Dear colleague,

For a memory block of fixed capacity N, the number of columns that makes the read fastest grows as the cube root of N. At that shape the bit line takes twice as long as the word line, and the sum of the two delays grows as N^(2/3). I derive these three statements from a circuit model and then evaluate them for a static memory (SRAM) with a small read current, run at a supply just above the turn-on voltage of its cells.

1. Premises

The block holds N cells of one bit each, arranged in X columns and Y rows, so that

   XY = N.   (1)

A word line runs along a row and passes X cells. A bit line runs along a column and passes Y cells. By aspect ratio I mean the ratio of counts X/Y. The cell is the same for every shape, so none of the quantities per cell introduced below depends on X or Y. I treat X and Y as continuous positive variables, except where I restrict them to powers of two. The circuit is defined by five premises.

P1. The word line has a resistance r and a capacitance c to ground per cell, both independent of voltage and both spread continuously along the line. The capacitance includes the gates of the access transistors. The line has no inductance and no leakage.

P2. The word line is at zero volts before the time t = 0. At t = 0 an ideal voltage source raises one end to the supply voltage V_DD and holds it there. The other end is open.

P3. A cell of the selected row draws no read current until the word-line voltage at its position reaches a turn-on voltage V_on, with 0 < V_on < V_DD. From then on it draws a constant current I from its bit line, whatever the bit-line voltage. The cells of the other rows draw no current.

P4. Each column has two bit lines, precharged to V_DD and left floating. Each is an equipotential with a capacitance c_b per cell. The selected cell discharges one of them while the other stays at V_DD. The bit can be sensed when the difference between them reaches ΔV, with 0 < ΔV < V_DD.

P5. The delay T of the block is the time from t = 0 until the slowest column can be sensed. Decoding, amplification and output selection add a time that is independent of the shape, and I leave that time out of T.

2. The word-line delay is quadratic in X

Let x be the distance from the driven end, counted in cells, so that 0 ≤ x ≤ X. Let v(x,t) be the voltage and i(x,t) the current flowing away from the source. By P1 a piece of length dx has resistance r dx and capacitance c dx. Ohm's law for the resistance and conservation of charge on the capacitance give

   ∂v/∂x = −r i,   ∂i/∂x = −c ∂v/∂t.

Differentiating the first equation with respect to x and inserting the second eliminates the current:

   ∂²v/∂x² = rc ∂v/∂t.   (2)

By P2 the voltage starts from zero and equals V_DD at x = 0 for t > 0. No current leaves the open end, so ∂v/∂x vanishes at x = X.

Now introduce the scaled position z = x/X, the scaled time s = t/(rcX²) and the scaled voltage u = v/V_DD. The left side of (2) becomes (V_DD/X²) ∂²u/∂z², and the right side becomes (V_DD/X²) ∂u/∂s. The common factor cancels, leaving

   ∂u/∂s = ∂²u/∂z²,   (3)

with u = 0 at s = 0, u = 1 at z = 0, and ∂u/∂z = 0 at z = 1. No parameter remains in the equation or in its conditions. One function u(z,s) therefore describes word lines of every length, and the time needed to reach a given fraction of the supply at a given fraction of the length is proportional to rcX².

To use P5 we must know which cell turns on last, and that a cell stays on once it has turned on. Both follow from the maximum principle for the diffusion equation. Take a bounded solution with non-negative initial values, non-negative values at z = 0 and zero gradient at z = 1. The principle says that at any time s > 0 it is positive for all z > 0, unless it vanishes identically up to that time. Applied to u itself, which equals 1 at z = 0 for all s > 0, it gives u > 0.

Apply it next to the difference u(z,s + h) − u(z,s), for any h > 0. This difference solves (3), starts from the positive values u(z,h), vanishes at z = 0 and has zero gradient at z = 1. It is therefore positive, so the voltage at every point beyond the driven end rises strictly with time. Integrating (3) from z to the open end then gives

   ∂u/∂z = −∫ (∂u/∂s) dz′ ≤ 0,

where the integral runs from z to 1. At each instant the voltage is thus lowest at the far end, and the cell there is the last to turn on.

The turn-on time of that cell follows by separation of variables. The deficit 1 − u solves (3), vanishes at z = 0 and has zero gradient at z = 1. A product sin(kz) exp(−k²s) satisfies the equation and the first condition for any k. The second condition requires cos k = 0, which selects

   kₙ = (2n + 1)π/2,   n = 0, 1, 2, …

By the Sturm–Liouville theorem the functions sin(kₙz) form a complete orthogonal set on the interval from 0 to 1, and the square of each integrates to 1/2. The deficit starts from the value 1, so its expansion coefficients are

   2 ∫₀¹ sin(kₙz) dz = 2(1 − cos kₙ)/kₙ = 2/kₙ.

The solution, with the sum running over all n ≥ 0, is

   u(z,s) = 1 − Σ (2/kₙ) sin(kₙz) exp(−kₙ²s).   (4)

At the far end sin kₙ = (−1)ⁿ, and (4) becomes

   u(1,s) = 1 − (4/π) Σ [(−1)ⁿ/(2n + 1)] exp[−(2n + 1)²π²s/4].   (5)

This function rises continuously and strictly from 0 towards 1. For the turn-on fraction θ = V_on/V_DD there is consequently one scaled time κ that satisfies

   u(1,κ) = θ.   (6)

Restoring the units gives the word-line delay

   t_w = aX²,   a = κrc.   (7)

The pure number κ depends on θ alone and increases with it. Bringing the supply down towards a fixed V_on therefore increases a, while the exponent of X remains 2.

3. The bit-line delay is linear in Y

By P4 a bit line has the total capacitance c_b Y. Once the selected cell is on, P3 fixes the current that leaves the line, so its voltage v_b obeys

   c_b Y dv_b/dt = −I.

The right side is constant. A time t′ after turn-on the voltage has therefore fallen by It′/(c_b Y), and this fall equals the difference between the two bit lines because the other one has not moved. Setting it equal to ΔV gives the bit-line delay

   t_b = bY,   b = c_b ΔV/I.   (8)

The coefficient b is the time the cell needs to remove the charge c_b ΔV that each row contributes.

Every column takes the same time t_b, counted from the moment its own cell turns on. The slowest column is then the one that turns on last, which section 2 showed to be the column at the far end. Its discharge begins at t_w and lasts for t_b, so by P5 the two delays add:

   T = aX² + bY.   (9)

You may attach a further fixed capacitance C_s to each bit line, to represent the input of the sense amplifier. The total capacitance becomes c_b Y + C_s, and the discharge takes longer by C_s ΔV/I. This increment is independent of the shape, so it belongs with the constant time of P5 and does not move the minimum. In what follows t_b means the part bY.

4. The minimum at fixed capacity

Eliminating Y from (9) by means of (1) leaves a function of one variable,

   T(X) = aX² + bN/X.   (10)

Its first two derivatives are

   dT/dX = 2aX − bN/X²,

   d²T/dX² = 2a + 2bN/X³.

Since a, b and N are positive, the second derivative is positive for all X > 0, and T is strictly convex. Moreover T grows without bound as X → 0, through the bit-line term, and as X → ∞, through the word-line term. It therefore has a single stationary point, which is its global minimum. I mark the values at that point with the index 0.

Setting the first derivative to zero gives 2aX₀³ = bN, which is the cube-root law

   X₀ = [bN/(2a)]^(1/3).   (11)

The number of rows follows from (1):

   Y₀ = N/X₀ = (2a/b)^(1/3) N^(2/3).   (12)

To see how the delay is shared, divide 2aX₀³ = bN by X₀. The result is 2aX₀² = bY₀, that is,

   t_b = 2t_w at the minimum.   (13)

The word line takes one third of the delay and the bit line two thirds. The total is thus 3aX₀², and inserting (11) gives

   T₀ = 3a [bN/(2a)]^(2/3) = 3 (ab²N²/4)^(1/3).   (14)

At fixed a and b the least delay is proportional to N^(2/3). Equations (11) to (14) hold under P1 to P5 for continuous X and Y. The optimum has at least one column and one row when X₀ ≥ 1 and Y₀ ≥ 1, which by (11) and (12) means N ≥ 2a/b and N² ≥ b/(2a). I take both conditions to be met.

The factor 2 in (13) is the ratio of the two exponents in (9). If you widen the block by a small fraction ε at fixed N, then to first order the word-line delay rises by 2εt_w and the bit-line delay falls by εt_b. The two changes cancel when t_b = 2t_w.

A second route to (14) needs no derivative. The product t_w t_b² equals ab²X²Y² = ab²N², so it has the same value for every shape. Write T as the sum of the three positive numbers t_w, t_b/2 and t_b/2. The inequality between the arithmetic and geometric means gives

   T/3 ≥ (t_w t_b²/4)^(1/3) = (ab²N²/4)^(1/3),

with equality if and only if the three numbers are equal. The bound is (14), and the condition for equality is (13).

You can use this to find the optimum from the two delays of a single block of any shape. For a block with X columns, a = t_w/X² and bN = t_b X. Substituting these in (11) and (14) gives

   X₀ = X [t_b/(2t_w)]^(1/3),   T₀ = 3 (t_w t_b²/4)^(1/3).   (15)

Neither expression requires separate knowledge of the resistance, the capacitances or the current.

5. Dependence on capacity and read current

The optimal aspect ratio is X₀/Y₀ = X₀²/N. With (11) it becomes

   X₀/Y₀ = (N_sq/N)^(1/3),   N_sq = [b/(2a)]².   (16)

The best block has more columns than rows when N < N_sq, equal numbers when N = N_sq, and more rows than columns when N > N_sq. Multiplying the capacity by 8 doubles the best number of columns, multiplies the best number of rows by 4, and multiplies the least delay by 4.

Inserting a from (7) and b from (8) expresses the optimum in circuit quantities:

   X₀ = [c_b ΔV N/(2κrcI)]^(1/3),

   T₀ = 3 (κrc/4)^(1/3) (c_b ΔV N/I)^(2/3).   (17)

With the other quantities fixed, X₀ varies as I^(−1/3), Y₀ as I^(1/3), and both the aspect ratio and the least delay as I^(−2/3). A weaker cell thus calls for shorter bit lines and longer word lines.

Suppose that the read current falls by a factor m while a, c_b and ΔV stay fixed. If you keep the shape that was best before, the word-line third of the delay is unchanged and the bit-line two thirds are multiplied by m, so T grows by the factor (1 + 2m)/3. If you reshape the block according to (17), it grows by m^(2/3). For m = 8 these factors are 17/3 and 4.

6. Other shapes, and powers of two

Write X = ξX₀, so that Y = Y₀/ξ. By (13) the two delays are then t_w = ξ²T₀/3 and t_b = 2T₀/(3ξ), and their ratio is t_b/t_w = 2/ξ³. Their sum is

   T/T₀ = (ξ² + 2/ξ)/3 = 1 + (ξ − 1)²(ξ + 2)/(3ξ),   (18)

where the second form uses the factorisation ξ³ − 3ξ + 2 = (ξ − 1)²(ξ + 2). The relative cost of missing the optimum depends on ξ alone, and it begins at second order in ξ − 1.

Now let N be a power of two and restrict X and Y to powers of two as well. Doubling X and halving Y replaces t_w + t_b by 4t_w + t_b/2, which is an improvement when t_b > 6t_w. Halving X and doubling Y replaces it by t_w/4 + 2t_b, which is an improvement when t_b < 3t_w/4. Because T is convex in X, a shape that neither step improves is the best of the whole sequence. The criterion for the best permitted shape is therefore

   3/4 ≤ t_b/t_w ≤ 6.   (19)

With t_b/t_w = 2/ξ³, this confines ξ to the interval from 3^(−1/3) to 2·3^(−1/3). The interval spans a factor of two, so at least one permitted value of X falls within it. The convex function (18) takes its largest value on the interval at an end, and at both ends it equals

   7/3^(5/3) = 1.122.

Restricting the shape to powers of two therefore lengthens the delay by at most 12.2 percent over T₀, whatever the values of a, b and N.

7. Two changes of premise

The exponents 1/3 and 2/3 do not require the abrupt turn-on of P3. Replace it by a gradual one, in which the selected cell draws the current I g(u), with u the scaled word-line voltage at its position. Let g be a non-decreasing function that is zero up to some level θ₁ between 0 and 1, is positive above that level, and tends to 1 as u → 1. Keep the other premises.

Since u is lowest at the far end at every instant, the far column has lost the least charge and remains the slowest. With τ = rcX², the charge removed from its bit line by the time t is Iτ G(t/τ), where

   G(s) = ∫₀ˢ g(u(1,s′)) ds′.

Sensing becomes possible when this charge reaches c_b Y ΔV, which by (8) equals IbY. The delay is therefore fixed by

   G(T/τ) = η,   η = bY/τ = bN/(rcX³).   (20)

The function G is zero up to the scaled time s₁ > 0 at which the far end passes θ₁. After that it increases continuously, strictly and without bound. It thus has a continuous inverse F for η > 0, and T = τF(η). Solving the definition of η for X and inserting the result in τ gives

   X = [bN/(rcη)]^(1/3),

   T = (rc)^(1/3) (bN)^(2/3) η^(−2/3) F(η).   (21)

At fixed N, choosing X is the same as choosing η, so we have to minimise η^(−2/3) F(η). This expression diverges as η → 0, because F ≥ s₁. It also diverges as η → ∞, because g ≤ 1 implies G(s) ≤ s and hence F(η) ≥ η. Being continuous, it attains a least value at some η₀, which is determined by g and contains no N. By (21) the best X is again proportional to N^(1/3) and the least delay to N^(2/3).

For the abrupt turn-on, G(s) = s − κ beyond s = κ, so F(η) = κ + η. The derivative of η^(−2/3)(κ + η) is η^(−5/3)(η − 2κ)/3, which vanishes at η₀ = 2κ. With this value (21) returns (11) and (14).

For the second change, restore P3 and let the row driver take a preparation time pX, with constant p > 0, before it launches the step. This time depends on the shape, so it must be counted in the delay, which becomes aX² + pX + bN/X. The second derivative is unchanged, and there is again a single minimum. Setting the first derivative to zero and multiplying by X gives

   bN/X = 2aX² + pX.

The ratio of the bit-line delay to the whole row delay aX² + pX is now 1 + aX/(aX + p), which lies between 1 and 2. Writing X = ξX₀, with X₀ still given by (11), turns the condition into

   ξ³ + δξ² = 1,   δ = p/(2aX₀).   (22)

The left side increases with ξ and exceeds 1 at ξ = 1, so the root lies below 1. Then ξ³ < ξ², and (22) gives (1 + δ)ξ² > 1. The best number of columns therefore lies between X₀/√(1 + δ) and X₀. Both the cube-root law and the factor 2 are recovered as δ → 0, that is, when the preparation time is small compared with the word-line delay aX₀².

8. A near-threshold SRAM block

Take a block of N = 65536 cells that obeys P1 to P5 as first stated. All its electrical values are assumed parameters of a model, and the results below are those of the model:

   supply voltage: V_DD = 0.50 V
   turn-on voltage of the cell: V_on = 0.45 V
   read current: I = 200 nA
   word-line resistance per cell: r = 10 Ω
   word-line capacitance per cell: c = 0.25 fF
   bit-line capacitance per cell: c_b = 0.10 fF
   difference needed for sensing: ΔV = 100 mV

The supply lies 50 mV above the turn-on voltage, and θ = 0.90. Solving (6) with the series (5) gives κ = 1.031. You can check this by hand from the first term of the series, which gives (4/π²) ln[4/(π(1 − θ))] = 1.031. Equations (7) and (8) then yield

   a = 2.58 fs,   b = 50 ps.

By (16) the best shape would be square at the capacity N_sq = 9.41 × 10⁷. Our block is smaller than that, so it should have more columns than rows. Equations (11) and (12) give

   X₀ = 860,   Y₀ = 76.2,

an aspect ratio of 11.3. The word line takes 1.91 ns and the bit line twice as long, 3.81 ns, so that the least delay is T₀ = 5.72 ns.

For four successive power-of-two shapes, written as columns × rows and starting from the square, (9) gives

   256 × 256: t_w = 0.17 ns, t_b = 12.80 ns, T = 12.97 ns
   512 × 128: t_w = 0.68 ns, t_b = 6.40 ns, T = 7.08 ns
   1024 × 64: t_w = 2.70 ns, t_b = 3.20 ns, T = 5.90 ns
   2048 × 32: t_w = 10.81 ns, t_b = 1.60 ns, T = 12.41 ns

In the first two shapes t_b/t_w is 75.8 and 9.47, both above 6, so each gains from doubling its columns. In the last it is 0.148, below 3/4, so that shape gains from halving them. The third has t_b/t_w = 1.18 and satisfies (19).

The number of columns X is varied in the figure, which shows t_w, t_b and their sum T on logarithmic axes at fixed N = 65536, a = 2.58 fs and b = 50 ps. The sum follows the bit-line delay in narrow blocks and the word-line delay in wide ones, and its minimum at X₀ = 860 lies to the left of their crossing, because at the minimum t_b is still twice t_w. The points mark the four power-of-two shapes, of which the third lies lowest.

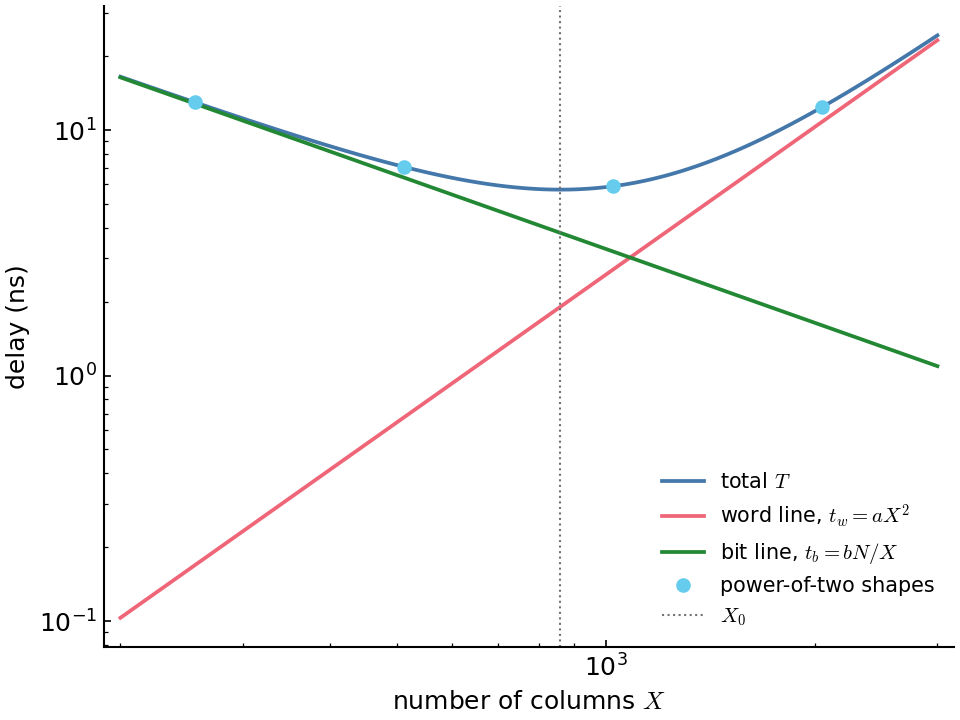

The best power-of-two block of this model therefore has 1024 columns and 64 rows. It lies at ξ = 1.19, where (18) puts its delay 3.3 percent above the continuous minimum, and its delay is shorter than that of the square block of the same capacity by a factor of 2.20.